## Harmonic-mean reference for proportional resistance spread

### Premises and conventions

A magnetic tunnel junction stores one bit in the parallel state (P) or the antiparallel state (AP). Over the cells of an array, the resistance in each state is a random variable. The derivation uses four premises.

1. In each state the resistance $R$ is Gaussian, with mean $R_P>0$ in state P and mean $R_{AP}>R_P$ in state AP.
2. Both states have the same relative spread $s>0$. The standard deviations are therefore
$$\sigma_P=sR_P,\qquad \sigma_{AP}=sR_{AP}.$$
3. Every cell is compared with one fixed reference resistance $R_{ref}$, and the comparison itself adds neither offset nor noise.
4. A cell with $R>R_{ref}$ is read as AP, and a cell with $R<R_{ref}$ is read as P.

The tunnel magnetoresistance ratio is defined from the mean resistances and written as a pure number:
$$m\equiv \mathrm{TMR}=\frac{R_{AP}-R_P}{R_P},\qquad R_{AP}=(1+m)R_P,\qquad m>0.$$

The upper tail probability of a standard Gaussian variable is
$$Q(u)=\frac{1}{\sqrt{2\pi}}\int_u^\infty e^{-v^2/2}\,dv=\frac12\,\mathrm{erfc}\!\left(\frac{u}{\sqrt2}\right).$$
Its derivative is $-\varphi(u)$, with $\varphi(u)=e^{-u^2/2}/\sqrt{2\pi}>0$, so $Q$ is strictly decreasing.

### Error rates and margins

A cell in state P is misread when $R>R_{ref}$. Substituting $v=(R-R_P)/(sR_P)$ in the Gaussian integral gives the error rate
$$\varepsilon_P=Q(z_P),\qquad z_P=\frac{R_{ref}-R_P}{sR_P}=\frac1s\left(\frac{R_{ref}}{R_P}-1\right).$$

A cell in state AP is misread when $R<R_{ref}$. Substituting $v=(R_{AP}-R)/(sR_{AP})$ turns this lower tail into an upper tail:
$$\varepsilon_{AP}=Q(z_{AP}),\qquad z_{AP}=\frac{R_{AP}-R_{ref}}{sR_{AP}}=\frac1s\left(1-\frac{R_{ref}}{R_{AP}}\right).$$

The numbers $z_P$ and $z_{AP}$ are the margins of the two states, each counted in standard deviations of its own distribution.

### The reference for equal error rates

Because $Q$ is strictly decreasing, $\varepsilon_P=\varepsilon_{AP}$ holds if and only if $z_P=z_{AP}$. The common factor $1/s$ cancels from this condition:
$$\frac{R_{ref}}{R_P}-1=1-\frac{R_{ref}}{R_{AP}}
\quad\Longrightarrow\quad
R_{ref}\left(\frac1{R_P}+\frac1{R_{AP}}\right)=2.$$

The equation is linear in $R_{ref}$ and has the single solution
$$\boxed{R_{ref}=R_h\equiv\frac{2R_PR_{AP}}{R_P+R_{AP}}=\frac{2(1+m)}{2+m}\,R_P.}$$

This is the harmonic mean of the two mean resistances, and it does not depend on $s$. Equivalently, $1/R_h$ is the arithmetic mean of $1/R_P$ and $1/R_{AP}$.

The same reference minimises the larger of the two error rates. As $R_{ref}$ rises, $z_P$ rises and $z_{AP}$ falls, so $\varepsilon_P$ falls and $\varepsilon_{AP}$ rises. Moving $R_{ref}$ away from $R_h$ in either direction therefore raises one error rate above their common value.

### The common margin and its bound

Inserting $R_h$ into the margin of state P gives
$$z_P=\frac1s\left(\frac{2R_{AP}}{R_P+R_{AP}}-1\right)=\frac1s\,\frac{R_{AP}-R_P}{R_{AP}+R_P}.$$

For state AP the result is the same:
$$z_{AP}=\frac1s\left(1-\frac{2R_P}{R_P+R_{AP}}\right)=\frac1s\,\frac{R_{AP}-R_P}{R_{AP}+R_P}.$$

With $R_{AP}-R_P=mR_P$ and $R_{AP}+R_P=(2+m)R_P$, the common margin $z_h$ and the common error rate are
$$\boxed{z_h=\frac{m}{s(2+m)},\qquad \varepsilon_P=\varepsilon_{AP}=Q(z_h).}$$

Since $m<2+m$, the margin satisfies $z_h<1/s$ for every finite $m$. Its derivative,
$$\frac{dz_h}{dm}=\frac{2}{s(2+m)^2}>0,$$
shows that it grows with $m$, and $z_h\to1/s$ as $m\to\infty$.

The cause of the bound is the spread of state AP, which grows in proportion to its mean. For any positive reference, $z_{AP}=(1-R_{ref}/R_{AP})/s<1/s$, so no other positive choice of $R_{ref}$ lifts the AP margin to $1/s$.

Solving $z_h=z$ for $m$ gives the TMR needed for a required margin $z$:
$$m=\frac{2zs}{1-zs},\qquad 0<zs<1.$$
A requirement with $zs\ge1$ cannot be met by any finite TMR at that spread.

### Comparison with the midpoint

Let the reference instead be the arithmetic mean $R_a=(R_P+R_{AP})/2=(1+m/2)R_P$. The margins become
$$z_P=\frac{m}{2s},\qquad z_{AP}=\frac{m}{2s(1+m)}.$$

The AP margin is the smaller one. The harmonic mean raises it by the factor
$$\frac{z_h}{z_{AP}}=\frac{2(1+m)}{2+m}>1.$$

### The reference for the smallest average error

Equal error rates and the smallest average error are different conditions. Let both states be equally frequent, so that the average error rate is $\bar\varepsilon=(\varepsilon_P+\varepsilon_{AP})/2$. Write $x=R_{ref}/R_P>0$ and $r=R_{AP}/R_P=1+m$. Then $z_P=(x-1)/s$ and $z_{AP}=(1-x/r)/s$, and
$$\frac{d\bar\varepsilon}{dx}=\frac{1}{2s}\left[\frac{\varphi(z_{AP})}{r}-\varphi(z_P)\right].$$

The bracket has the sign of $z_P^2-z_{AP}^2-2\ln r$. Factoring the difference of squares gives
$$z_P^2-z_{AP}^2=\frac{x}{s^2}\left(1-\frac1r\right)\left[x\left(1+\frac1r\right)-2\right].$$

For $0<x\le 2r/(r+1)$ this expression is not positive, so $\bar\varepsilon$ falls with $x$. For larger $x$ it increases from zero without limit and crosses $2\ln r$ once. There $\bar\varepsilon$ has its minimum over positive references. The positive root of the quadratic equation is
$$x_*=\frac{r}{r+1}\left[1+\sqrt{1+2s^2\,\frac{r+1}{r-1}\ln r}\,\right].$$

Because the square root exceeds 1, $x_*>2r/(r+1)=R_h/R_P$. The reference for the smallest average error thus lies above the harmonic mean, and it tends to the harmonic mean as $s\to0$.

### Numerical illustration

Consider a CoFeB/MgO array with a given TMR of 1.5 and a given relative spread of 5 % in both states. Take an assumed mean parallel resistance of 5000 Ω. The mean antiparallel resistance is then 1.250 × 10⁴ Ω.

The harmonic-mean reference is $R_h=$ 7143 Ω. The common margin is $z_h=$ 8.57 standard deviations, below the bound $1/s=$ 20. The three references derived above compare as follows.

| Reference | $R_{ref}$ (Ω) | $z_P$ | $z_{AP}$ | $\varepsilon_P$ | $\varepsilon_{AP}$ |
|---|---|---|---|---|---|
| Harmonic mean | 7143 | 8.57 | 8.57 | 5.11 × 10⁻¹⁸ | 5.11 × 10⁻¹⁸ |
| Smallest average error | 7162 | 8.65 | 8.54 | 2.63 × 10⁻¹⁸ | 6.66 × 10⁻¹⁸ |
| Arithmetic mean | 8750 | 15 | 6 | 3.67 × 10⁻⁵¹ | 9.87 × 10⁻¹⁰ |

The assumed $R_P$ sets the scale of the resistances. The margins and error rates depend on $m$ and $s$ alone.

The falling P error rate and the rising AP error rate cross at the harmonic mean, whereas at the arithmetic mean the AP error rate is far the larger. Both rates are plotted against $R_{ref}$ on a logarithmic scale, with the TMR fixed at 1.5, the relative spread at 5 % and $R_P$ at 5000 Ω.

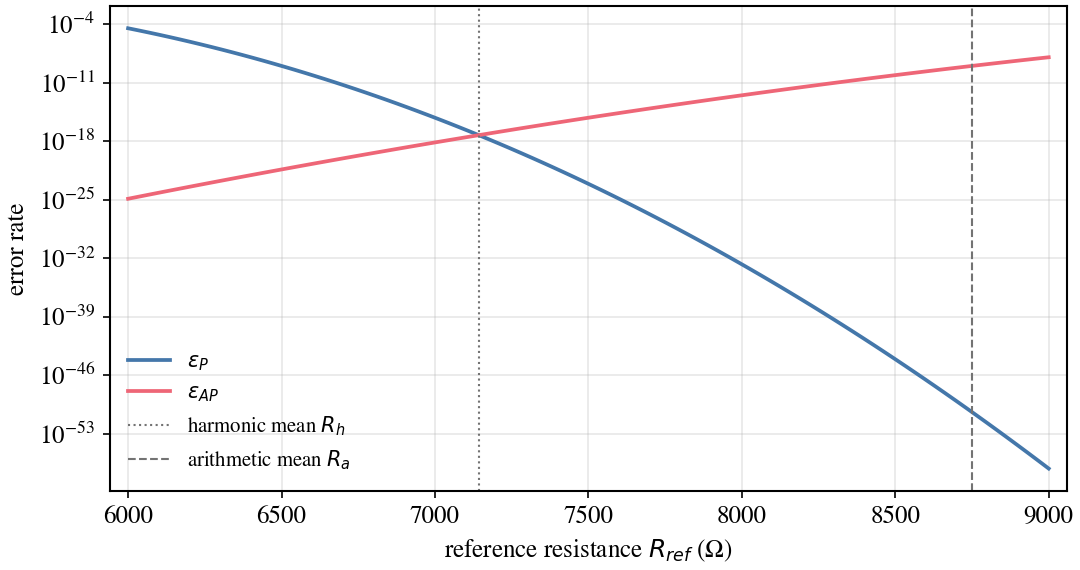

For an array of 10⁹ cells, the expected number of misread cells is the sum of the individual error probabilities. With the harmonic-mean reference it is 5.11 × 10⁻⁹ for every stored data pattern, because both states have the same error rate. With the arithmetic-mean reference and all cells in state AP it is 0.987. Under the stated Gaussian model, moving the reference from the arithmetic to the harmonic mean lowers the AP error rate by a factor of 1.93 × 10⁸.